\section*{Linearity of the symmetric homogeneous capacitive discharge}

With uniform ion density, each sheath of a capacitive discharge has a voltage that is quadratic in its width. A sinusoidal current therefore produces harmonics in each sheath voltage. If the discharge is also symmetric, the quadratic parts of the two sheaths cancel between the electrodes, and the pair acts as one capacitor
\begin{equation}
C=\frac{\varepsilon_0 A}{2s_0},
\label{eq:C}
\end{equation}
where $A$ is the electrode area and $s_0$ is the mean width of one sheath. The derivation below starts from Poisson's equation and the continuity of current. It then separates the part played by symmetry from the part played by uniform density, and adds the voltage across the plasma bulk.

\section*{Premises and conventions}

Electrode $a$ lies at $x=0$ and electrode $b$ at $x=\ell$. Both are flat, have area $A$, and all fields point along $x$. The premises are as follows.

\begin{enumerate}
\item Singly charged positive ions fill the whole gap with density $n$, uniform in space and constant in time. Negative ions are left out.
\item Electrons are absent from a layer of width $s_a(t)$ at electrode $a$ and from a layer of width $s_b(t)$ at electrode $b$. These layers are the sheaths. Their edges are sharp.
\item Between the sheaths the electron density equals $n$, so the bulk is neutral. Its electric field is set to zero at first and restored in a later section.
\item Displacement current carries the radio-frequency current across the sheaths. Particle currents are left out of this balance.
\item The state is periodic, the current has zero mean, and both sheaths have the same mean width $s_0$. The sheaths do not overlap, so $2s_0<\ell$.
\end{enumerate}

The current $I(t)$ is positive when it flows from the external circuit into electrode $a$, and hence through the gap toward $b$. The discharge voltage is $V=\phi(0)-\phi(\ell)$, with $\phi$ the electric potential and $E=-d\phi/dx$. With these signs a capacitor obeys $I=C\,dV/dt$. The elementary charge is $e>0$.

\section*{Field and voltage of each sheath}

Inside a sheath the charge density is $en$, so Poisson's equation reads
\begin{equation}
\frac{\partial E}{\partial x}=\frac{en}{\varepsilon_0}.
\end{equation}
There is no surface charge at the sharp electron edge. The field is therefore continuous there and equals the bulk field, which is zero. Integration from each edge gives
\begin{align}
E(x,t)&=\frac{en}{\varepsilon_0}\,\bigl[x-s_a(t)\bigr], & 0&\le x\le s_a,
\label{eq:Ea}\\
E(x,t)&=\frac{en}{\varepsilon_0}\,\bigl[x-\ell+s_b(t)\bigr], & \ell-s_b&\le x\le \ell .
\label{eq:Eb}
\end{align}
The field is negative in sheath $a$ and positive in sheath $b$. In both sheaths it pushes positive ions toward the nearby electrode.

Let $V_a$ and $V_b$ denote the potential of the bulk minus the potential of electrode $a$ and electrode $b$, respectively. Integrating the fields over the sheaths gives
\begin{equation}
V_a=-\int_0^{s_a}E\,dx=\frac{en}{2\varepsilon_0}s_a^2,
\qquad
V_b=\int_{\ell-s_b}^{\ell}E\,dx=\frac{en}{2\varepsilon_0}s_b^2 .
\label{eq:VaVb}
\end{equation}
Both voltages are non-negative: the bulk is never at a lower potential than either electrode. The discharge voltage is the difference
\begin{equation}
V=V_b-V_a=\frac{en}{2\varepsilon_0}\left(s_b^2-s_a^2\right).
\label{eq:Vdiff}
\end{equation}
The minus sign arises because the path from $a$ to $b$ climbs into the plasma through one sheath and descends through the other.

\section*{How the current moves the sheath edges}

The sum of conduction and displacement current has zero divergence by Maxwell's equations. In one dimension it therefore has the same value $I(t)$ at every $x$. In the sheaths this sum is displacement current. Differentiating Eqs.~\eqref{eq:Ea} and \eqref{eq:Eb} at fixed $x$ gives
\begin{equation}
I=\varepsilon_0A\frac{\partial E}{\partial t}
=-enA\,\frac{ds_a}{dt}
=+enA\,\frac{ds_b}{dt}.
\label{eq:I}
\end{equation}
Adding the two expressions for the edge velocities shows that
\begin{equation}
\frac{d}{dt}(s_a+s_b)=0,\qquad s_a+s_b=2s_0 .
\label{eq:sum}
\end{equation}
The constant is $2s_0$ because each width has the mean $s_0$. The electron cloud keeps its length and moves back and forth as a rigid block: when one sheath widens, the other narrows by the same amount.

Define $q(t)$ as the zero-mean charge with $dq/dt=I$. Integration of Eq.~\eqref{eq:I}, with the means fixed by premise 5, yields
\begin{equation}
s_a=s_0-\frac{q}{enA},\qquad s_b=s_0+\frac{q}{enA}.
\label{eq:widths}
\end{equation}
A sheath width cannot be negative, so these equations require $|q|\le enAs_0$ at all times.

\section*{The two quadratic voltages give a linear sum}

The difference of squares in Eq.~\eqref{eq:Vdiff} factors into a sum and a difference of widths:
\begin{equation}
V=\frac{en}{2\varepsilon_0}(s_b+s_a)(s_b-s_a).
\end{equation}
The first bracket is the constant $2s_0$ from Eq.~\eqref{eq:sum}. The second is $2q/(enA)$ from Eq.~\eqref{eq:widths}. Hence
\begin{equation}
V=\frac{en}{2\varepsilon_0}\,(2s_0)\,\frac{2q}{enA}
=\frac{2s_0}{\varepsilon_0A}\,q=\frac{q}{C},
\qquad C=\frac{\varepsilon_0A}{2s_0}.
\label{eq:main}
\end{equation}
This is the stated result. The density has cancelled from the relation between charge and voltage at given $s_0$. The capacitance is that of two vacuum capacitors in series, each with the plate separation $s_0$.

The derivation has used no particular waveform. Equation~\eqref{eq:main} holds for every periodic current that meets the premises and the bound on $|q|$. At fixed $s_0$, the sum of two allowed charges, if it is itself allowed, produces the sum of their voltages.

\section*{Sinusoidal current and the cancelled harmonics}

Now let $I=I_1\cos\omega t$ with $I_1>0$. Then $q=(I_1/\omega)\sin\omega t$, and the edges oscillate with the amplitude
\begin{equation}
a=\frac{I_1}{en\omega A},\qquad a\le s_0 .
\label{eq:a}
\end{equation}
Insert $s_a=s_0-a\sin\omega t$ and $s_b=s_0+a\sin\omega t$ in Eq.~\eqref{eq:VaVb}, and use $\sin^2\omega t=(1-\cos2\omega t)/2$:
\begin{align}
V_a&=\frac{en}{2\varepsilon_0}\left[s_0^2+\frac{a^2}{2}-2s_0a\sin\omega t-\frac{a^2}{2}\cos2\omega t\right],
\label{eq:harma}\\
V_b&=\frac{en}{2\varepsilon_0}\left[s_0^2+\frac{a^2}{2}+2s_0a\sin\omega t-\frac{a^2}{2}\cos2\omega t\right].
\label{eq:harmb}
\end{align}
Each sheath has a mean voltage, a fundamental and a second harmonic. The means are equal, and so are the second harmonics, in size and phase. Both drop out of $V_b-V_a$. The fundamentals have opposite signs and add:
\begin{equation}
V=V_1\sin\omega t,\qquad
V_1=\frac{2ens_0a}{\varepsilon_0}=\frac{I_1}{\omega C}.
\label{eq:V1}
\end{equation}
The voltage lags the current by a quarter period, as in a capacitor.

The second harmonic has not vanished from the discharge. It remains in the potential of the bulk relative to either electrode. A voltage probe across the electrodes of this model measures $V_b-V_a$ and shows a pure sinusoid, while an ion crossing either sheath is exposed to the nonlinear voltage of that sheath.

The sheaths absorb no mean electrical power in this model. The product of $\cos\omega t$ with a constant, with $\sin\omega t$ or with $\cos2\omega t$ averages to zero over a period, so this holds for each sheath separately as well as for the pair.

\section*{Contact with the electrodes fixes the mean width}

The premises so far leave $s_0$ free, subject to $s_0\ge a$. A further premise closes the model: the electron edge just touches each electrode once per period. It expresses charge balance at the electrode. Ions bring positive charge to the electrode, and electrons must bring an equal mean charge if no direct current flows. With a sharp electron edge, electrons reach the electrode when the sheath width is zero. In the limit of a small ion current the charge transferred at this contact can be left out of Eq.~\eqref{eq:I}.

The smallest width in either sheath is $s_0-a$. Contact therefore means
\begin{equation}
s_0=a=\frac{I_1}{en\omega A}.
\label{eq:contact}
\end{equation}
Substitution in Eq.~\eqref{eq:V1} gives
\begin{equation}
V_1=\frac{2ens_0^2}{\varepsilon_0}
=\frac{2I_1^2}{\varepsilon_0en\omega^2A^2}.
\label{eq:square}
\end{equation}
Two meanings of linearity now have to be kept apart. Within one periodic state, $s_0$ is a constant and $V$ is proportional to $q$ at every instant. Between two periodic states with the same $n$ and different current amplitudes, $s_0$ changes in proportion to $I_1$. The capacitance then falls as $1/I_1$, and the voltage amplitude grows as $I_1^2$. The waveform stays sinusoidal in both states. A circuit model may thus use a constant capacitor within a cycle, but has to update its value when the operating point moves.

The mean sheath voltage also follows. With $a=s_0$, the constant terms of Eq.~\eqref{eq:harma} give
\begin{equation}
\langle V_a\rangle=\langle V_b\rangle
=\frac{en}{2\varepsilon_0}\,\frac{3s_0^2}{2}
=\frac{3}{8}V_1 .
\label{eq:mean}
\end{equation}

\section*{What symmetry does and what uniform density does}

The roles of the two assumptions separate when the ion density is allowed to vary. In this section let the fixed ion density be a positive, continuous function $n(z)$ of the distance $z$ from the nearer electrode, the same function on both sides. A sheath of width $s$ then holds the charge per area
\begin{equation}
\rho(s)=e\int_0^s n(z)\,dz .
\end{equation}
The field at $z$ has the magnitude $(e/\varepsilon_0)\int_z^s n(z')\,dz'$. Integrating it over the sheath and exchanging the order of integration gives the sheath voltage
\begin{equation}
U=\frac{e}{\varepsilon_0}\int_0^s z\,n(z)\,dz .
\end{equation}
Since $d\rho=en(s)\,ds$ and $dU=es\,n(s)\,ds/\varepsilon_0$,
\begin{equation}
\frac{dU}{d\rho}=\frac{s}{\varepsilon_0},\qquad
\frac{d^2U}{d\rho^2}=\frac{1}{\varepsilon_0e\,n(s)} .
\label{eq:curv}
\end{equation}

The current takes the charge $q$ from sheath $a$ and adds it to sheath $b$. With $\rho_0$ the common mean charge per area,
\begin{equation}
V(q)=U\!\left(\rho_0+\frac{q}{A}\right)-U\!\left(\rho_0-\frac{q}{A}\right).
\end{equation}
This function is odd in $q$ for every profile $n(z)$. A sinusoidal $q$ changes sign after half a period, and so does $V$. A waveform with this property contains no mean and no even harmonics. Symmetry alone therefore removes the even harmonics.

Odd harmonics depend on the curvature of $V(q)$. From Eq.~\eqref{eq:curv},
\begin{equation}
\frac{d^2V}{dq^2}=\frac{1}{\varepsilon_0eA^2}
\left[\frac{1}{n(s_b)}-\frac{1}{n(s_a)}\right].
\end{equation}
The voltage is linear in $q$ over the cycle if and only if the ion densities at the two electron edges are equal at every instant. Uniform density meets this condition. If $n(z)$ never decreases with distance from the electrode, equal densities at the two edges force $n$ to be constant between them. Applied at the largest excursion, this makes the density constant over the whole layer swept by the edges. For such profiles, linearity requires uniform density in the swept layer.

\section*{Restoring the bulk field}

Return to uniform $n$ and let the bulk have a uniform field $E_p(t)$ of zero mean. The field is still continuous at the edges, so $E_p$ is added to both Eqs.~\eqref{eq:Ea} and \eqref{eq:Eb}. The sheath currents become
\begin{equation}
\frac{I}{A}=\varepsilon_0\frac{dE_p}{dt}-en\frac{ds_a}{dt}
=\varepsilon_0\frac{dE_p}{dt}+en\frac{ds_b}{dt}.
\end{equation}
Again $s_a+s_b=2s_0$. Write $s_a=s_0-\xi$ and $s_b=s_0+\xi$. Integration over time, with zero means, gives
\begin{equation}
\frac{q}{A}=\varepsilon_0E_p+en\xi .
\end{equation}
The field integrated over the full gap is
\begin{equation}
V=E_p\ell+\frac{2ens_0}{\varepsilon_0}\xi
=E_p\ell+\frac{2s_0}{\varepsilon_0}\left(\frac{q}{A}-\varepsilon_0E_p\right)
=\frac{q}{C}+E_pd,
\label{eq:bulk}
\end{equation}
with $d=\ell-2s_0$. The sheath capacitor keeps its value and is in series with a bulk of constant length $d$.

To relate $E_p$ to the current, let the bulk electrons move with one common velocity $u$ and lose momentum at a constant rate $\nu$:
\begin{equation}
m_e\frac{du}{dt}=-eE_p-m_e\nu u .
\end{equation}
For quantities written as the real part of a complex amplitude times $e^{j\omega t}$, this gives the conductivity $\sigma$ and the bulk impedance $Z_p$:
\begin{equation}
\sigma=\frac{ne^2}{m_e(\nu+j\omega)},\qquad
Z_p=\frac{d}{A(\sigma+j\omega\varepsilon_0)} .
\label{eq:Zp}
\end{equation}
Both elements are linear at fixed $s_0$, so the full discharge voltage is sinusoidal as well. The electron excursion at given current changes by the factor $|\sigma/(\sigma+j\omega\varepsilon_0)|$, because the edges follow the electron part of the current.

\section*{Numerical illustration: an oxygen asher}

Consider a model asher driven at 13.56 MHz with a gap of 5 cm. The assumed parameters are an electrode area of 1000 cm$^2$, an ion density of 3 × 10⁹ cm$^{-3}$, a current amplitude of 8 A and an electron collision rate of 2 × 10⁸ s$^{-1}$. The ions are taken as O$_2^+$ with mass 32 amu. The results belong to this model.

The contact condition, Eq.~\eqref{eq:contact}, gives the mean sheath width $s_0=$ 1.95 mm. The bulk length is $d=$ 46.1 mm, so the sheaths do not overlap. Equation~\eqref{eq:C} gives $C=$ 227 pF, with a reactance $1/(\omega C)$ of 51.8 $\Omega$. The voltage amplitude across the two sheaths is $V_1=$ 414 V, and the mean voltage of each sheath is 155 V.

With $a=s_0$ the sheath voltages are $V_a=(V_1/4)(1-\sin\omega t)^2$ and $V_b=(V_1/4)(1+\sin\omega t)^2$. Their values in volts at four phases are:

\begin{center}
\begin{tabular}{cccc}
$\omega t$ & $V_a$ & $V_b$ & $V=V_b-V_a$\\ \hline
$0$ & 104 & 104 & 0\\
$\pi/6$ & 25.9 & 233 & 207\\
$\pi/2$ & 0 & 414 & 414\\
$7\pi/6$ & 233 & 25.9 & −207
\end{tabular}
\end{center}

At $\pi/6$ the total is half its amplitude, as $\sin(\pi/6)=1/2$ demands, although the two sheath voltages differ by a factor of nine.

Each sheath voltage has a broad, flat minimum at zero and a narrower peak, while the difference of the two is a pure sinusoid. The curves show $V_a$, $V_b$ and $V$ over one period of the model asher, with $a=s_0$, a current amplitude of 8 A at 13.56 MHz, an electrode area of 1000 cm$^2$ and an ion density of 3 × 10⁹ cm$^{-3}$.

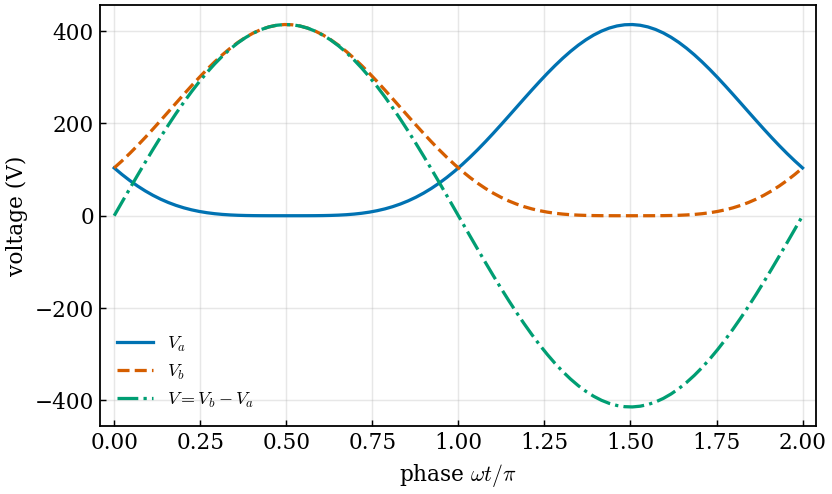

Two premises can be checked with the same inputs. First, Eq.~\eqref{eq:Zp} with this $s_0$ gives a bulk voltage amplitude of 9.49 V, which is 2.3 percent of $V_1$. The bulk field changes the electron excursion by less than one part in a thousand. Second, the alternating field at an electrode has the amplitude $ens_0/\varepsilon_0$. A free ion of mass $M$ in this field oscillates with the amplitude $s_0\,ne^2/(\varepsilon_0M\omega^2)$, which here is 2.3 percent of $s_0$. In this model the two sheaths therefore act on the external circuit as one capacitor of 227 pF, in series with a bulk whose voltage is small compared with theirs.